# Vibrational Stark tuning of an adsorbate bond: from the Morse potential to Si–H under a tip

A bond at a surface changes its stretching frequency when an electric field acts along it. The chain below derives the change per unit field and then converts a tip bias into a line shift.

**Conventions.** The coordinate $x$ is the elongation of the bond from its field-free length. The positive direction points from the surface atom to the adsorbed atom, out of the surface. The field component $F$ and the dipole moment $\mu$ are positive in that direction. The field is static and uniform over the bond, and the surface atom is held fixed, so the moving mass is the mass $m$ of the adsorbed atom. The bond has the Morse potential and a quadratic dipole function:

$$V(x)=D\left(1-e^{-ax}\right)^2,\qquad \mu(x)=\mu_0+\mu_1x+\tfrac12\mu_2x^2 .$$

The energy in the field is

$$U(x)=V(x)-F\mu(x).$$

Here $D>0$ is the well depth, $a>0$ the range parameter, and $\mu_0$ the permanent dipole moment. The elementary charge is $q>0$.

## Problem 1: Stiffness and anharmonicity

Find the force constant $k=V''(0)$ and the third derivative $V'''(0)$, and express the latter through $k$ and $a$.

**Solution.** Expanding the square gives $V=D(1-2e^{-ax}+e^{-2ax})$. Its derivatives are

$$V'(x)=2Da\left(e^{-ax}-e^{-2ax}\right),$$

$$V''(x)=2Da^2\left(2e^{-2ax}-e^{-ax}\right),$$

$$V'''(x)=2Da^3\left(e^{-ax}-4e^{-2ax}\right).$$

At $x=0$ the first derivative vanishes, and the other two are

$$k=2Da^2,\qquad V'''(0)=-6Da^3=-3ak .$$

The negative third derivative means that a small stretch lowers the curvature and a small compression raises it.

## Problem 2: The bond length in the field

Find the displacement $x_F$ of the energy minimum to first order in $F$.

**Solution.** The minimum satisfies $U'(x_F)=0$, which reads

$$V'(x_F)=F(\mu_1+\mu_2x_F).$$

Since $x_F$ vanishes with $F$, it is itself of first order. On the left, $V'(x_F)=kx_F$ up to second-order terms. On the right, $F\mu_2x_F$ is of second order. Therefore

$$x_F=\frac{\mu_1F}{k}.$$

A positive product $\mu_1F$ stretches the bond, and a negative one compresses it. The constant $\mu_0$ exerts no force along $x$.

## Problem 3: The tuning rate

Find the relative change of the classical small-amplitude frequency to first order in $F$.

**Solution.** Small oscillations take place about $x_F$, so the effective force constant is the curvature of $U$ at that point:

$$k_F=U''(x_F)=V''(x_F)-\mu_2F .$$

To first order, Problems 1 and 2 give

$$V''(x_F)=k+V'''(0)\,x_F=k-3a\mu_1F .$$

The force constant thus becomes

$$k_F=k-F(\mu_2+3a\mu_1).$$

With $\omega=\sqrt{k/m}$ and $\omega_F=\sqrt{k_F/m}$, the first-order expansion of the square root yields

$$\boxed{\frac{\delta\omega}{\omega}=-\frac{F}{2k}\left(\mu_2+3a\mu_1\right)}$$

where $\delta\omega=\omega_F-\omega$. The result has two parts:

- **Mechanical part, $3a\mu_1$.** The field displaces the minimum, and the anharmonic potential has a different curvature there.
- **Electrical part, $\mu_2$.** The curvature of the dipole function adds directly to the curvature of the energy.

In the harmonic limit $a\to0$ at fixed $k$, the mechanical part vanishes. A linear dipole then displaces the parabola without changing its curvature.

## Problem 4: The quantum transition

An absorption line belongs to the transition from $n=0$ to $n=1$. Show that its shift equals the classical $\delta\omega$ to first order in $F$ and to lowest order in the anharmonicity.

**Solution.** First-order perturbation theory gives the level shift

$$\delta E_n=-F\left(\mu_0+\mu_1\langle x\rangle_n+\tfrac12\mu_2\langle x^2\rangle_n\right),$$

with averages taken in the field-free states. The term with $\mu_0$ cancels in the difference of two levels.

In a bound stationary state the average force is zero, so $\langle V'\rangle_n=0$. Problem 1 gives $V'(x)=kx-\tfrac32akx^2+\dots$, and to lowest order in $a$

$$\langle x\rangle_n=\tfrac32a\langle x^2\rangle_n .$$

To the same order, $\langle x^2\rangle_n$ takes its harmonic value

$$\langle x^2\rangle_n=\left(n+\tfrac12\right)\frac{\hbar}{m\omega}=\left(n+\tfrac12\right)\frac{\hbar\omega}{k}.$$

From $n=0$ to $n=1$, the mean square grows by $\hbar\omega/k$ and the mean elongation by $3a\hbar\omega/(2k)$. The transition energy therefore shifts by

$$\delta(E_1-E_0)=-\frac{\hbar\omega F}{2k}\left(\mu_2+3a\mu_1\right)=\hbar\,\delta\omega .$$

The expansion parameter is the squared ratio of the oscillator length $\sqrt{\hbar/(m\omega)}$ to the Morse length $1/a$:

$$\frac{a^2\hbar}{m\omega}=\frac{a^2\hbar\omega}{k}=\frac{\hbar\omega}{2D}.$$

## Problem 5: From tip bias to field

A planar tip electrode faces n-type silicon across a gap of width $d$. The electrostatic potential in the silicon bulk is higher than at the tip by $\Phi>0$, with the work-function difference already included. Find the gap field $F$.

Use the depletion approximation with donor density $N$ and relative permittivity $\varepsilon_r$. The model has no surface charge and no inversion layer, and the hydrogen layer is treated as part of the vacuum gap.

**Solution.** The field points from the silicon to the tip, so $F>0$. It starts on the positive donor charge of a depletion layer of width $W$. Gauss's law gives

$$\varepsilon_0F=qNW .$$

At depth $z$ below the surface, the field in the silicon is $qN(W-z)/(\varepsilon_r\varepsilon_0)$. Integrating it over the layer gives the potential drop in the silicon:

$$\phi_s=\frac{qNW^2}{2\varepsilon_r\varepsilon_0}=bF^2,\qquad b=\frac{\varepsilon_0}{2qN\varepsilon_r}.$$

The two drops add up to the total:

$$\Phi=Fd+bF^2 .$$

The positive root of this quadratic equation is

$$F=\frac{2\Phi}{d+\sqrt{d^2+4b\Phi}} .$$

## Problem 6: Si–H on Si(111) under the tip

Consider a Si–H bond normal to a Si(111) surface. Its vibration is uncoupled from its neighbours, and the local field at the bond is taken equal to the gap field of Problem 5.

| Quantity | Value | Status |
|---|---|---|
| Potential drop $\Phi$ | 1.0 V | given |
| Gap width $d$ | 0.8 nm | given |
| Donor density $N$ | 10¹⁹ cm⁻³ | given |
| Hydrogen mass $m$ | 1.008 amu | given |
| Relative permittivity $\varepsilon_r$ of Si | 11.7 | compiled value at 300 K, Ioffe Institute |
| Force constant $k$ | 260 N/m | assumed |
| Range parameter $a$ | 1.5 Å⁻¹ | assumed |
| Dipole slope $\mu_1/q$ | −0.2 | assumed |
| Dipole curvature $\mu_2/q$ | 0.1 Å⁻¹ | assumed |

The bond parameters define a model of Si–H, and the shifts below are results of that model.

**(a)** Find the field at the bond.
**(b)** Find the tuning rate and the line shift.
**(c)** Compare the shift with the classical small-amplitude result that keeps all orders in $F$.
**(d)** Find the potential drop that produces a shift of 2 cm⁻¹.

**Solution (a).** Problem 5 gives $F=$ 0.971 V/nm. Of the total drop, 0.223 V falls in the silicon and the rest across the gap.

**Solution (b).** The field-free harmonic wavenumber is

$$\tilde\nu=\frac{1}{2\pi c}\sqrt{\frac{k}{m}},$$

where $c$ is the speed of light. Its value is 2092 cm⁻¹. Multiplying the relative shift of Problem 3 by $\tilde\nu$ and dividing by $F$ gives the tuning rate

$$S=\frac{\delta\tilde\nu}{F}=-\frac{\tilde\nu}{2k}\left(\mu_2+3a\mu_1\right).$$

The model has $S=$ 5.16 cm⁻¹ per V/nm. At the field from (a), the contributions are:

| Contribution | Shift (cm⁻¹) |
|---|---|
| Mechanical, from $3a\mu_1$ | 5.64 |
| Electrical, from $\mu_2$ | −0.626 |
| Total | 5.01 |

The negative $\mu_1$ makes the outward field compress the bond, which stiffens it. The positive $\mu_2$ softens it, but by less, so the line moves up. Reversing $F$ at equal magnitude reverses the first-order shift.

By Problem 4, the same shift applies to the transition from $n=0$ to $n=1$ at lowest order in $\hbar\omega/(2D)$. With $D=k/(2a^2)=$ 3.61 eV, this parameter is 0.0360.

**Solution (c).** Write $y=ax_F$, $f_1=a\mu_1F/k$ and $f_2=\mu_2F/k$. The full minimum condition of Problem 2, multiplied by $a/k$, is

$$e^{-y}-e^{-2y}=f_1+f_2y .$$

The curvature at its solution gives the frequency ratio

$$\frac{\omega_F}{\omega}=\sqrt{2e^{-2y}-e^{-y}-f_2}.$$

The numerical solution on the branch that starts at $y=0$ for zero field yields a shift of 5.00 cm⁻¹. The first-order shift differs from it by 0.12 %.

**Solution (d).** Inverting the tuning rate gives the required field $F=\delta\tilde\nu/S=$ 0.388 V/nm. Inserting it into $\Phi=Fd+bF^2$ gives a potential drop of 0.346 V.

How does depletion in the silicon change the potential drop needed for a given line shift? The plot shows the first-order shift against $\Phi$ for two donor densities and for the limit $b\to0$, in which the whole drop falls across the gap; the gap width is fixed at 0.8 nm and the bond parameters are those of the table. Lower doping flattens the curve and moves its crossing with the horizontal line at 2 cm⁻¹ to a larger potential drop.

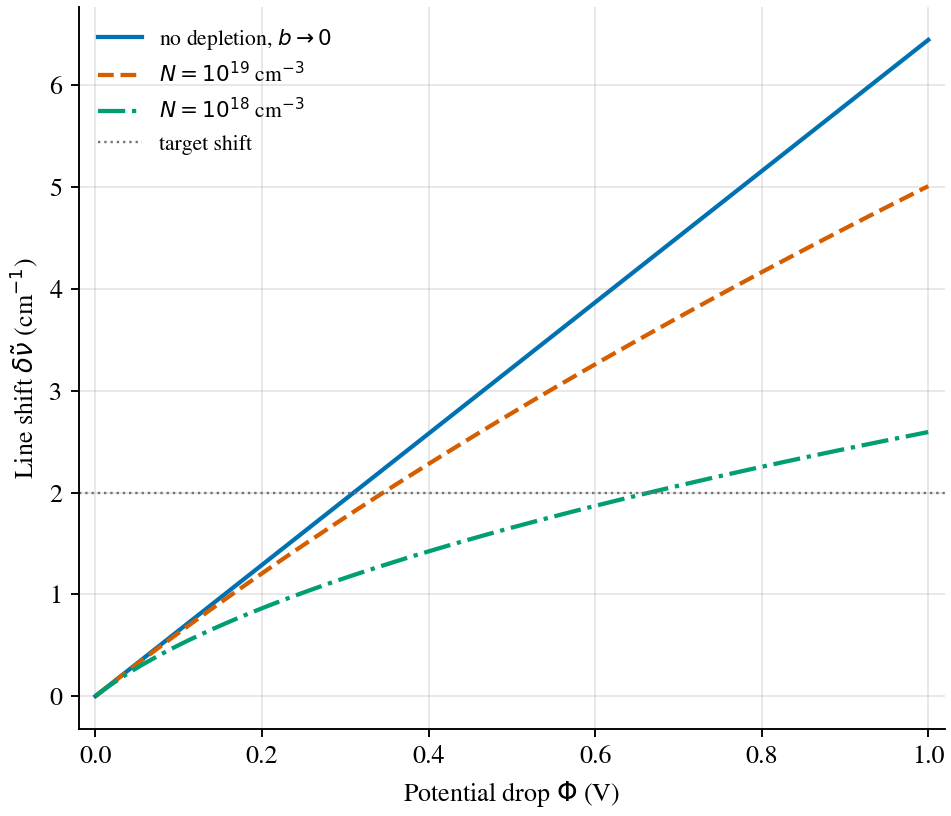

